# Humidity rise of a cavity behind a sorbing polymer seal

**Problem.** A cavity of volume $V$ is closed by a polymer seal of area $A$ and length $L$, in which water has diffusivity $D$ and solubility $S$. The ambient humidity is changed in one step. Find the humidity in the cavity as a function of time, its final relaxation rate, and the time constant for a weakly sorbing seal. Apply the result to a model of a liquid crystal polymer air-cavity package.

## 1. Premises and conventions

1. The temperature $T$ is uniform and constant, and all dimensions are fixed.
2. The water vapour in the cavity is a well-mixed ideal gas of partial pressure $p_c(t)$. The cavity therefore holds $p_cV/(RT)$ moles of water, where $R$ is the molar gas constant. No water condenses or adsorbs in the cavity, and its other walls neither pass nor store water.
3. The seal is a prism of cross-section $A$ with impermeable sides. Its outer face is at $x=0$ and its inner face at $x=L$. The molar concentration $c(x,t)$ of dissolved water obeys Fick's law, with flux $J=-D\,\partial c/\partial x$ and constant $D>0$.
4. Each face is in equilibrium with the adjacent vapour according to Henry's law, $c=Sp$. The constant $S>0$ is an amount of water per unit volume of polymer and per unit pressure, in mol m⁻³ Pa⁻¹. Inside the seal we define $p(x,t)=c(x,t)/S$.
5. For $t<0$ the seal and the cavity are in equilibrium at pressure $p_0$. For $t>0$ the ambient partial pressure is held at $p_a\ne p_0$. Both lie below the saturation pressure $p_{\rm sat}(T)$.

Relative humidity means $H=p/p_{\rm sat}(T)$. Since $T$ is constant, $p_{\rm sat}$ cancels from every ratio of pressure differences. The results below hold under these five premises.

## 2. Balance equations

Conservation of water in a slice of the seal gives $\partial c/\partial t=-\partial J/\partial x$. Inserting Fick's law and dividing by $S$,

$$\frac{\partial p}{\partial t}=D\frac{\partial^2p}{\partial x^2},\qquad p(0,t)=p_a,\qquad p(L,t)=p_c(t). \tag{1}$$

The water that leaves the inner face, $AJ(L,t)$ per unit time, accumulates in the cavity:

$$\frac{V}{RT}\frac{dp_c}{dt}=-ADS\left.\frac{\partial p}{\partial x}\right|_{x=L}. \tag{2}$$

Introduce the scaled position, the scaled time and the remaining fraction of the step,

$$\xi=\frac{x}{L},\qquad \theta=\frac{Dt}{L^2},\qquad u=\frac{p_a-p}{p_a-p_0}.$$

Multiplying (2) by $RTL^2/(VD)$ leaves a single parameter,

$$\kappa=\frac{ALSRT}{V}. \tag{3}$$

At equilibrium the seal stores $ALS$ moles per unit pressure and the cavity stores $V/(RT)$. Thus $\kappa$ is the ratio of the storage capacity of the seal to that of the cavity. With subscripts $\xi$ and $\theta$ denoting derivatives, the problem becomes

$$u_\theta=u_{\xi\xi},\qquad u(0,\theta)=0,\qquad u_\theta(1,\theta)=-\kappa\,u_\xi(1,\theta),\qquad u(\xi,0)=1. \tag{4}$$

The quantity sought is the cavity value $U(\theta)=u(1,\theta)$.

## 3. Modes and their rates

Try $u=\phi(\xi)e^{-\lambda\theta}$. The first three conditions of (4) give

$$-\phi''=\lambda\phi,\qquad \phi(0)=0,\qquad \kappa\,\phi'(1)=\lambda\,\phi(1). \tag{5}$$

Multiply the differential equation by the complex conjugate of $\phi$, integrate by parts and use both boundary conditions:

$$\int_0^1|\phi'|^2d\xi=\lambda\left[\int_0^1|\phi|^2d\xi+\frac{|\phi(1)|^2}{\kappa}\right].$$

A nonzero $\phi$ that vanishes at $\xi=0$ is not constant, so the left side is positive. The bracket is positive too. Hence $\lambda$ is real and positive, and we write $\lambda=q^2$ with $q>0$.

The solution that vanishes at $\xi=0$ is $\phi=\sin q\xi$. The condition at $\xi=1$ then reads $\kappa q\cos q=q^2\sin q$. If $\cos q$ were zero, the left side would vanish and the right side would not. We may therefore divide by $q\cos q$:

$$q\tan q=\kappa. \tag{6}$$

For $n=1,2,\dots$ the function $q\tan q$ rises continuously and strictly from $0$ to $\infty$ as $q$ goes from $(n-1)\pi$ to $(n-\tfrac12)\pi$. Between these intervals it is negative. There is thus one root in each interval and none elsewhere:

$$(n-1)\pi<q_n<\left(n-\tfrac12\right)\pi. \tag{7}$$

The mode $\phi_n=\sin q_n\xi$ decays in real time at the rate $Dq_n^2/L^2$. The slowest mode has $0<q_1<\pi/2$. Since $q_2>\pi$, every other mode decays more than four times as fast.

## 4. Orthogonality and completeness

The bracket in Section 3 suggests the scalar product of real functions

$$\langle f,g\rangle=\int_0^1fg\,d\xi+\frac{f(1)g(1)}{\kappa}, \tag{8}$$

in which the last term gives the cavity its share of the storage capacity. Integration by parts with (5) yields

$$\int_0^1\phi_m'\phi_n'\,d\xi=q_n^2\langle\phi_m,\phi_n\rangle .$$

The left side is symmetric in $m$ and $n$. Exchanging the indices and subtracting gives $(q_n^2-q_m^2)\langle\phi_m,\phi_n\rangle=0$, so different modes are orthogonal.

For completeness, consider the Hilbert space defined by (8), whose elements are square-integrable functions together with a value at $\xi=1$. Define on it

$$(Kf)(\xi)=\int_0^1\min(\xi,\eta)f(\eta)\,d\eta+\frac{\xi f(1)}{\kappa}. \tag{9}$$

This operator has the continuous symmetric kernel $\min(\xi,\eta)$ with respect to the weight in (8), so it is compact and self-adjoint. Differentiation shows that $\psi=Kf$ satisfies

$$-\psi''=f,\qquad \psi(0)=0,\qquad \kappa\,\psi'(1)=f(1).$$

Two things follow. First, $Kf=0$ implies $f=0$. Second, the equation $K\phi=\phi/\lambda$ is equivalent to (5). By the Hilbert–Schmidt theorem for compact self-adjoint operators, the $\phi_n$ form a complete orthogonal set.

## 5. Solution for the step

Expand the initial state as $1=\sum_n a_n\phi_n$, with $a_n=\langle1,\phi_n\rangle/\langle\phi_n,\phi_n\rangle$. Equations (6) and (7) supply

$$\frac{\sin q_n}{\kappa}=\frac{\cos q_n}{q_n},\qquad \sin q_n=\frac{(-1)^{n-1}\kappa}{\sqrt{q_n^2+\kappa^2}}.$$

The first relation gives the numerator,

$$\langle1,\phi_n\rangle=\frac{1-\cos q_n}{q_n}+\frac{\sin q_n}{\kappa}=\frac1{q_n}.$$

Both relations together give the denominator,

$$\langle\phi_n,\phi_n\rangle=\frac12-\frac{\sin q_n\cos q_n}{2q_n}+\frac{\sin^2q_n}{\kappa}=\frac12+\frac{\sin^2q_n}{2\kappa}=\frac{q_n^2+\kappa^2+\kappa}{2(q_n^2+\kappa^2)}.$$

Therefore

$$u(\xi,\theta)=\sum_{n=1}^\infty a_n\sin(q_n\xi)\,e^{-q_n^2\theta},\qquad a_n=\frac{2(q_n^2+\kappa^2)}{q_n(q_n^2+\kappa^2+\kappa)}. \tag{10}$$

For $\theta>0$ the exponential factors allow differentiation term by term, so (10) satisfies the differential equation and both boundary conditions. As $\theta\to0$ it tends to the initial state in the norm of (8), by Parseval's theorem.

The solution is unique. For the difference $w$ of two solutions, the boundary terms cancel on integrating by parts, leaving

$$\frac{d}{d\theta}\langle w,w\rangle=-2\int_0^1w_\xi^2\,d\xi\le0 .$$

Since $\langle w,w\rangle$ starts at zero and cannot be negative, it stays zero.

Setting $\xi=1$ and $b_n=a_n\sin q_n$ gives the cavity humidity $H_c$:

$$\boxed{\;\frac{H_a-H_c(t)}{H_a-H_0}=U=\sum_{n=1}^\infty b_n\,e^{-Dq_n^2t/L^2},\qquad b_n=\frac{(-1)^{n-1}\,2\kappa\sqrt{q_n^2+\kappa^2}}{q_n(q_n^2+\kappa^2+\kappa)}\;} \tag{11}$$

Convergence in the norm of (8) includes convergence at $\xi=1$, so $\sum_nb_n=1$.

## 6. The final relaxation rate

In (11) we have $\sqrt{q_n^2+\kappa^2}/(q_n^2+\kappa^2+\kappa)<1/q_n$, and hence $|b_n|<2\kappa/q_n^2$. Let $r_N$ be the remainder of the series after $N\ge1$ terms. Using $q_n>(n-1)\pi$ and $\sum_{k\ge1}k^{-2}=\pi^2/6$,

$$|r_N|<\frac{2\kappa}{\pi^2}\,e^{-N^2\pi^2\theta}\sum_{k=N}^\infty\frac1{k^2}\le\frac{\kappa}{3}\,e^{-N^2\pi^2\theta}. \tag{12}$$

Because $q_1<\pi/2$ and $b_1>0$, the remainder $r_1$ vanishes faster than the first term. The cavity therefore approaches the ambient humidity as $U\simeq b_1e^{-t/\tau_1}$, where

$$\boxed{\;\frac1{\tau_1}=\frac{Dq_1^2}{L^2},\qquad q_1\tan q_1=\frac{ALSRT}{V},\qquad 0<q_1<\frac\pi2\;} \tag{13}$$

The final humidity is $H_a$ whatever the values of $D$ and $S$. The seal determines the time taken to approach it.

## 7. Weak and strong sorption

Write (6) as $1/\kappa=\cot q_1/q_1$ and use the partial-fraction expansion of the cotangent,

$$\frac{\cot q}{q}=\frac1{q^2}-\gamma(q),\qquad \gamma(q)=\sum_{k=1}^\infty\frac{2}{k^2\pi^2-q^2}.$$

This gives $1/q_1^2=1/\kappa+\gamma(q_1)$. Multiplying by $L^2/D$,

$$\tau_1=\tau_0+\gamma(q_1)\frac{L^2}{D},\qquad \tau_0=\frac{L^2}{D\kappa}=\frac{VL}{ADSRT}. \tag{14}$$

Each term of $\gamma$ increases with $q$ between $0$ and $\pi/2$. At the lower end the sum is $\gamma(0)=1/3$. At the upper end the cotangent vanishes, so $\gamma(\pi/2)=4/\pi^2$. For every $\kappa>0$, then,

$$\tau_0+\frac{L^2}{3D}<\tau_1<\tau_0+\frac{4L^2}{\pi^2D},\qquad\text{that is,}\qquad 1+\frac\kappa3<\frac{\tau_1}{\tau_0}<1+\frac{4\kappa}{\pi^2}. \tag{15}$$

**Weakly sorbing seal, $\kappa\ll1$.** By (15), $\tau_1/\tau_0\to1$ as $\kappa\to0$. By (12) at $\theta=0$, $|1-b_1|<\kappa/3$, so the first mode carries the whole step in this limit. Hence

$$\boxed{\;H_c(t)\simeq H_a-(H_a-H_0)\,e^{-t/\tau_0},\qquad \tau_0=\frac{VL}{ADSRT}\;} \tag{16}$$

Here $D$ and $S$ enter through their product, the permeability. The same equation follows from (2) if the seal is given the linear profile of steady permeation, $\partial p/\partial x=(p_c-p_a)/L$, for then $dp_c/dt=(p_a-p_c)/\tau_0$.

**Strongly sorbing seal, $\kappa\gg1$.** As $\kappa\to\infty$, equation (6) gives $q_1\to\pi/2$, so $\tau_1\to4L^2/(\pi^2D)$. This limit is independent of $V$, $A$ and $S$.

**A sum rule.** Define the mean response time as $\bar t=\int_0^\infty U\,dt$. Integrating (11) term by term gives $\bar t=(L^2/D)\sum_nb_n/q_n^2$. Since $K\phi_n=\phi_n/q_n^2$, this sum is the value at $\xi=1$ of $K$ applied to the constant function 1. By (9) that value is $1/2+1/\kappa$, so

$$\bar t=\frac{L^2}{D}\sum_{n=1}^\infty\frac{b_n}{q_n^2}=\tau_0+\frac{L^2}{2D}. \tag{17}$$

## 8. Numerical illustration

A dry air-cavity package ($H_0=0$) with a flat liquid crystal polymer lid is held at 85 °C, that is $T$ = 358.15 K. From $t=0$ it is exposed to a relative humidity of 85 %. The lid is the seal, and the base and side walls are impermeable. All five parameters below are assumed, so the results are those of this model and are not data for a real polymer.

| Assumed parameter | Value |
|---|---|
| Cavity volume $V$ | 25 mm³ |
| Lid area $A$ | 25 mm² |
| Lid thickness $L$ | 0.5 mm |
| Diffusivity $D$ | 10⁻¹² m²/s |
| Solubility $S$ | 5 × 10⁻⁴ mol m⁻³ Pa⁻¹ |

**Scales.** The dimensionless solubility is $SRT$ = 1.49, and (3) gives $\kappa$ = 0.744. The diffusion time is $L^2/D$ = 69.4 h, and (14) gives $\tau_0$ = 93.3 h.

**Modes.** Solving (6) in the intervals (7) and inserting the roots in (11) gives:

| $n$ | $q_n$ | $b_n$ | $L^2/(Dq_n^2)$ in h |
|---|---|---|---|
| 1 | 0.7691 | 1.096 | 117.4 |
| 2 | 3.360 | −0.121 | 6.15 |
| 3 | 6.399 | 0.0355 | 1.70 |

The final time constant is $\tau_1$ = 117.4 h. It lies between the bounds (15), which are 116.4 h and 121.4 h, and it exceeds $\tau_0$ by 25.9 %. As a check on the amplitudes, the three modes contribute 128.0 h to the sum in (17), whose closed form gives 128.0 h.

**Humidity in the cavity.** The next table compares three terms of (11) with the weak-sorption formula (16). By (12), the truncation error in $U$ is less than one part in a million of the step at all the listed times.

| Time in h | $H_c$ from (11), in % | $H_c$ from (16), in % |
|---|---|---|
| 12 | 2.3 | 10.3 |
| 24 | 9.3 | 19.3 |
| 48 | 23.1 | 34.2 |
| 168 | 62.7 | 71.0 |
| 500 | 83.7 | 84.6 |

At each listed time, formula (16), which omits the water stored in the lid, gives the higher humidity.

Neglecting the storage in the lid reduces the series (11) to the single exponential (16), and the figure compares the two for the model package, with $\kappa$ = 0.744 and $H_a$ = 85 %. Formula (16) rises at once, whereas the series stays near zero at first, while water diffuses through the lid. Both tend to the ambient humidity, but the series does so with the time constant $\tau_1$ = 117.4 h instead of $\tau_0$ = 93.3 h.

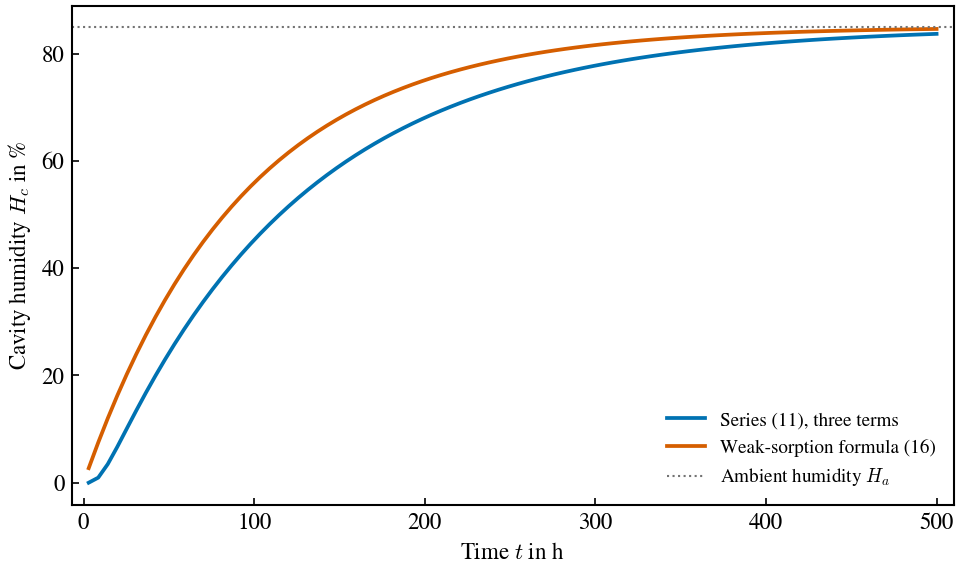

**Time to a set humidity.** The cavity reaches a relative humidity of 50 % when $U$ has fallen to $U_*$ = 0.412. Keeping the first mode of (11),

$$t_*=\tau_1\ln\frac{b_1}{U_*}.$$

At this time the bound (12) on the omitted modes is 2.0 × 10⁻⁸, which justifies keeping one mode. The weak-sorption formula would give $\tau_0\ln(1/U_*)$ = 82.8 h. With the storage in the lid included, the model cavity reaches 50 % relative humidity after $t_*$ = **115 h**.